# First-order nonparabolic shift of a confined level

## 1. Conventions and result

**Geometry.** The coordinate $z$ runs from one sidewall of a fin, $z=0$, to the other, $z=D$. Both walls are hard: wavefunctions vanish there. The potential energy $V(z)$ is smooth up to the walls and otherwise arbitrary. The wavevector parallel to the wall is zero, measured from the valley minimum. Electron energy counts upwards.

**Band.** The kinetic energy $\varepsilon$ above the local band edge obeys

$$\varepsilon(1+\alpha\varepsilon)=\frac{\hbar^2k^2}{2m},\qquad \alpha\ge 0 .$$

Here $m$ is the band-edge mass along $z$, and $\alpha$ is an inverse energy. Write $\kappa=2m/\hbar^2$, so the right side is $k^2/\kappa$.

**Reference problem.** At $\alpha=0$ the band is parabolic, and a level $E$ has a real, normalised wavefunction $\psi$:

$$-\frac1\kappa\psi''+V\psi=E\psi,\qquad \int_0^D\psi^2\,dz=1 .$$

Define $w(z)=E-V(z)$ and $\langle g\rangle=\int g\,\psi^2dz$. The reference equation then reads $\psi''=-\kappa w\psi$.

**Result.** As $\alpha\to0$,

$$\boxed{E(\alpha)=E-\alpha\,\langle (E-V)^2\rangle+o(\alpha)}$$

Two cases:

- hard-wall square well, $V=0$ inside: shift $-\alpha E^2$;
- triangular well, $V=Fz$ with $F>0$ and a hard wall at $z=0$: shift $-\alpha E^2/5$.

In both cases $E$ is measured from the lowest point of $V$. The general formula contains $E-V$ alone, so it doesn't depend on the energy zero.

**Order of limits.** A thick fin is treated by $D\to\infty$, taken after the derivative at $\alpha=0$. Section 3 shows where this order matters.

## 2. Route 1: the kinetic energy as a function of an operator

**Step 1. Define the Hamiltonian.** Let $T=-(1/\kappa)\,d^2/dz^2$ act on functions that vanish at both walls. Its eigenfunctions are $\sin(n\pi z/D)$, with eigenvalues $t_n=(n\pi/D)^2/\kappa>0$. Solve the band relation for the kinetic energy:

$$h_\alpha(t)=\frac{2t}{1+\sqrt{1+4\alpha t}},\qquad h_\alpha+\alpha h_\alpha^2=t .$$

The operator $h_\alpha(T)$ multiplies each sine by $h_\alpha(t_n)$. The Hamiltonian is $H_\alpha=h_\alpha(T)+V$, and $H_0=T+V$.

**Step 2. The levels are continuous at $\alpha=0$.** From $0\le h_\alpha\le t$,

$$0\le\frac1{1+h_\alpha}-\frac1{1+t}=\frac{\alpha h_\alpha^2}{(1+h_\alpha)(1+t)}\le\alpha .$$

The resolvent of $h_\alpha(T)$ therefore converges in norm to that of $T$. Adding the bounded $V$ preserves this convergence. Each level of $H_0$ is nondegenerate, because two solutions of the reference equation that vanish at $z=0$ are proportional. Hence $H_\alpha$ has a normalised eigenfunction $\psi_\alpha\to\psi$ with energy $E(\alpha)\to E$.

**Step 3. Project on the reference state.** Take the inner product of $H_\alpha\psi_\alpha=E(\alpha)\psi_\alpha$ with $\psi$, and subtract $\langle H_0\psi|\psi_\alpha\rangle=E\langle\psi|\psi_\alpha\rangle$:

$$[E(\alpha)-E]\,\langle\psi|\psi_\alpha\rangle=\langle (h_\alpha-T)\psi|\psi_\alpha\rangle=-\alpha\,\langle h_\alpha^2\psi|\psi_\alpha\rangle .$$

The last step uses $T=h_\alpha+\alpha h_\alpha^2$.

**Step 4. Take the limit.** The reference equation gives $T\psi=w\psi$. This function is smooth and vanishes at the walls, so $T$ can act on it again, and $T^2\psi$ is square-integrable. Since $h_\alpha(t_n)\le t_n$ and $h_\alpha(t_n)\to t_n$, dominated convergence of the sine series gives $h_\alpha^2\psi\to T^2\psi$. Divide by $\alpha$:

$$\left.\frac{dE}{d\alpha}\right|_0=-\langle\psi|T^2\psi\rangle=-\langle T\psi|T\psi\rangle=-\langle w^2\rangle .$$

This is the boxed result.

**Step 5. Square well.** With $V=0$, $w=E$ everywhere. The shift is $-\alpha E^2$.

**Step 6. Triangular well, from a moment identity.** Let $f(z)$ be a smooth function. Differentiate and insert $\psi''=-\kappa w\psi$:

$$\frac{d}{dz}\Big[f\psi'^2+\kappa fw\psi^2-f'\psi\psi'+\tfrac12f''\psi^2\Big]=\Big[\kappa(2f'w+fw')+\tfrac12f'''\Big]\psi^2 .$$

The terms in $\psi'^2$ and in $\psi\psi'$ cancel. Integrate from 0 to $D$. Since $\psi$ vanishes at both ends,

$$f(D)\psi'(D)^2-f(0)\psi'(0)^2=\Big\langle\kappa(2f'w+fw')+\tfrac12f'''\Big\rangle .$$

For $V=Fz$, $w=E-Fz$ and $w'=-F$. As $D\to\infty$, $\psi'$ at the far wall decays faster than any power of $D$, so the first term drops for polynomial $f$. Two choices suffice.

- $f=1$: $\;-\psi'(0)^2=-\kappa F$.
- $f=w^2$: $f'=-2Fw$, $f'''=0$, $f(0)=E^2$, so $-E^2\psi'(0)^2=-5\kappa F\langle w^2\rangle$.

Divide the second by the first:

$$\langle w^2\rangle=\frac{E^2}{5},\qquad \Delta E=-\frac{\alpha E^2}{5}.$$

## 3. Route 2: shooting with a local wavevector

**Step 1. Define the wave equation.** Read the band relation as $k^2=\kappa(\varepsilon+\alpha\varepsilon^2)$. Insert the local kinetic energy $\varepsilon=e-V(z)$ for a trial energy $e$, and replace $k^2$ by $-d^2/dz^2$:

$$u''=-\kappa G\,u,\qquad G(z;e,\alpha)=(e-V)+\alpha(e-V)^2 .$$

Start at the left wall with $u(0)=0$, $u'(0)=1$. A level is an $e$ for which $u(D;e,\alpha)=0$.

**Why $D$ stays finite here.** $G$ is positive wherever $V-e>1/\alpha$. On a half-line with $V=Fz$, every solution would oscillate at large $z$. At fixed $D$ and small enough $\alpha$, this region lies outside the fin.

**Step 2. Sensitivity of the endpoint.** Let $s$ stand for $e$ or $\alpha$, and let $v=\partial u/\partial s$, $G_s=\partial G/\partial s$. Differentiate the wave equation:

$$v''=-\kappa Gv-\kappa G_su,\qquad v(0)=v'(0)=0 .$$

Therefore

$$(uv'-vu')'=uv''-vu''=-\kappa G_su^2 .$$

Integrate from 0 to $D$ at a level, where $u(D)=0$:

$$\frac{\partial u(D)}{\partial s}=\frac{\kappa}{u'(D)}\int_0^D G_s\,u^2\,dz .$$

The denominator is nonzero: $u(D)=u'(D)=0$ would force $u=0$ throughout.

**Step 3. Follow the zero.** The two derivatives are $G_e=1+2\alpha(e-V)$ and $G_\alpha=(e-V)^2$. At $\alpha=0$, $G_e=1$, so $\partial u(D)/\partial e\ne0$. The implicit function theorem gives a differentiable level $e(\alpha)$ near $\alpha=0$, with

$$\frac{de}{d\alpha}=-\frac{\partial u(D)/\partial\alpha}{\partial u(D)/\partial e}=-\frac{\int_0^D(e-V)^2u^2\,dz}{\int_0^D[1+2\alpha(e-V)]\,u^2\,dz}.$$

At $\alpha=0$, $e=E$ and $u$ is proportional to $\psi$. The slope is $-\langle(E-V)^2\rangle$, which is the boxed result.

**Step 4. Square well, solved directly.** With $V=0$, $u=\sin(kz)/k$ and $k^2=\kappa(e+\alpha e^2)$. The condition $kD=n\pi$ doesn't contain $\alpha$. Hence $e+\alpha e^2$ keeps its value at $\alpha=0$, which is $E$:

$$e=\frac{\sqrt{1+4\alpha E}-1}{2\alpha}=E-\alpha E^2+O(\alpha^2).$$

The exact square-well level starts along the first-order line and then stays above it, with a gap that widens as $\alpha E$ grows. At $\alpha E=1/2$ the exact ratio $e/E$ is 0.732, against 0.50 at first order. The ratio is plotted against $\alpha E$ with $V=0$, so the same two curves serve every level and every width $D$.

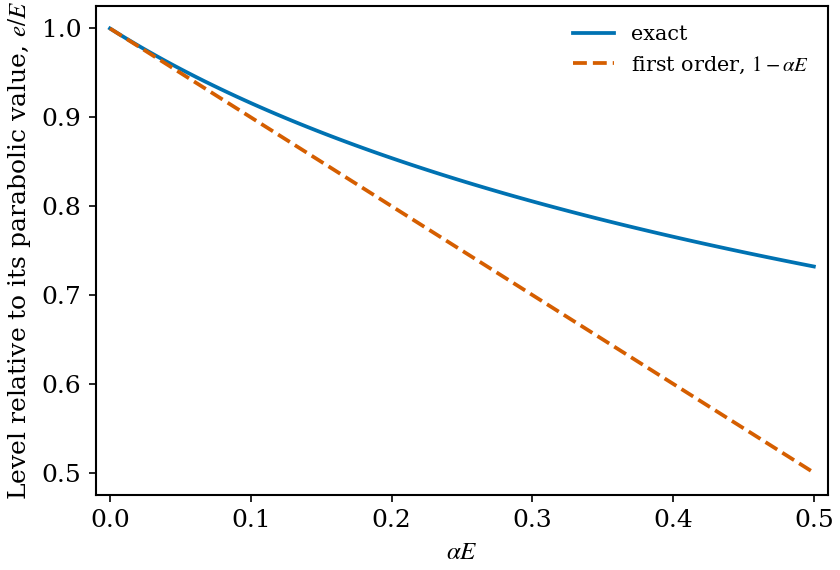

**Step 5. Triangular well, from Airy functions.** Let $D\to\infty$ in the reference problem. Define

$$\ell=(\kappa F)^{-1/3},\qquad E_F=F\ell=\left(\frac{\hbar^2F^2}{2m}\right)^{1/3},\qquad x=\frac z\ell-a,\qquad E=aE_F .$$

Then $w=-E_Fx$, and the reference equation becomes $d^2\psi/dx^2=x\psi$. The decaying solution is $\mathrm{Ai}(x)$. The wall at $x=-a$ requires $\mathrm{Ai}(-a)=0$. Using $\mathrm{Ai}''=x\,\mathrm{Ai}$, differentiation confirms

$$\frac{d}{dx}\big[x\mathrm{Ai}^2-\mathrm{Ai}'^2\big]=\mathrm{Ai}^2,$$

$$\frac{d}{dx}\big[x^3\mathrm{Ai}^2-x^2\mathrm{Ai}'^2+2x\,\mathrm{Ai}\,\mathrm{Ai}'-\mathrm{Ai}^2\big]=5x^2\mathrm{Ai}^2 .$$

Both brackets vanish at infinity. At $x=-a$ the terms in $\mathrm{Ai}'^2$ survive:

$$\langle w^2\rangle=E_F^2\,\frac{\int_{-a}^\infty x^2\mathrm{Ai}^2dx}{\int_{-a}^\infty\mathrm{Ai}^2dx}=E_F^2\,\frac{a^2\mathrm{Ai}'(-a)^2/5}{\mathrm{Ai}'(-a)^2}=\frac{E^2}{5}.$$

The shift is $-\alpha E^2/5$ for each level of the triangular well.

## 4. What each route assumes

**Both routes** assume the band relation of Section 1, a position-independent $m$ and $\alpha$, zero parallel wavevector, hard walls and a $V$ that stays fixed as $\alpha$ changes. The result is the slope at $\alpha=0$.

**Route 1** assumes:

- the kinetic energy is $h_\alpha(T)$, with $T$ defined by vanishing wavefunctions at the walls;
- $V$ is smooth enough that $T$ can act on $w\psi$.

**Route 2** assumes:

- the second-order wave equation with $k^2$ evaluated at the local energy $e-V(z)$;
- the wavefunction itself vanishes at both walls, at finite $D$. No fourth derivative and no further boundary condition enter.

**Why two different models share one slope.** Let $\varphi$ be an eigenfunction of Route 1, and let $w_\alpha=E(\alpha)-V$, so $h_\alpha\varphi=w_\alpha\varphi$. Apply $T=h_\alpha+\alpha h_\alpha^2$:

$$T\varphi=w_\alpha\varphi+\alpha w_\alpha^2\varphi+\alpha(h_\alpha w_\alpha-w_\alpha h_\alpha)\varphi .$$

Route 2 lacks the last term. Its first-order contribution contains

$$\langle\psi|(Tw-wT)\psi\rangle=\langle T\psi|w\psi\rangle-\langle w\psi|T\psi\rangle=0,$$

because $T\psi=w\psi$ and all functions are real. The operator ordering leaves the slope unchanged.

## 5. Inversion layer in a thick fin

**Model.** An electron inversion layer lies at one sidewall of a thick silicon fin. The surface field is 5 × 10⁵ V/cm. The model takes this field as uniform over the extent of the wavefunction and moves the far wall to infinity, so $V=Fz$ with $F$ equal to the elementary charge times the field. Two valley ladders have assumed masses along $z$ of 0.9 and 0.2 electron masses. Both have an assumed $\alpha$ of 0.5 per eV. The energies below belong to this model.

**Levels.** The first two zeros of the Airy function give $a_1=$ 2.338 and $a_2=$ 4.088. For the heavier mass, $\ell$ is 0.946 nm and $E_F$ is 47.3 meV. Energies are measured from the band edge at the wall.

| Ladder and level | $E$ at $\alpha=0$ (meV) | $-\alpha E^2/5$ (meV) |
|---|---:|---:|
| heavier mass, first | 111 | −1.22 |
| heavier mass, second | 193 | −3.74 |
| lighter mass, first | 183 | −3.33 |

**Spacings.** The second level moves down more than the first. Within the heavier ladder the spacing falls from 82.8 to 80.3 meV. Between the first levels of the two ladders it falls from 72.0 to 69.9 meV.

**Scaling.** Insert $E=aE_F$:

$$\Delta E=-\frac{\alpha a^2}{5}\left(\frac{\hbar^2F^2}{2m}\right)^{2/3}.$$

At fixed $\alpha$ and level index, the magnitude grows as $F^{4/3}$ and falls as $m^{-2/3}$. Doubling the field multiplies each shift by 2.52. Going from the heavier to the lighter mass multiplies it by 2.73.

**Finite $\alpha$.** For the first level of the heavier ladder, diagonalise $h_\alpha(T)+V$ in 30 sine functions on a width $D=10\,\ell$. The shift from $\alpha=0$ to the assumed $\alpha$ is −1.17 meV, against −1.22 meV at first order. The difference contains the higher orders in $\alpha$, together with the truncation of the basis and the finite width.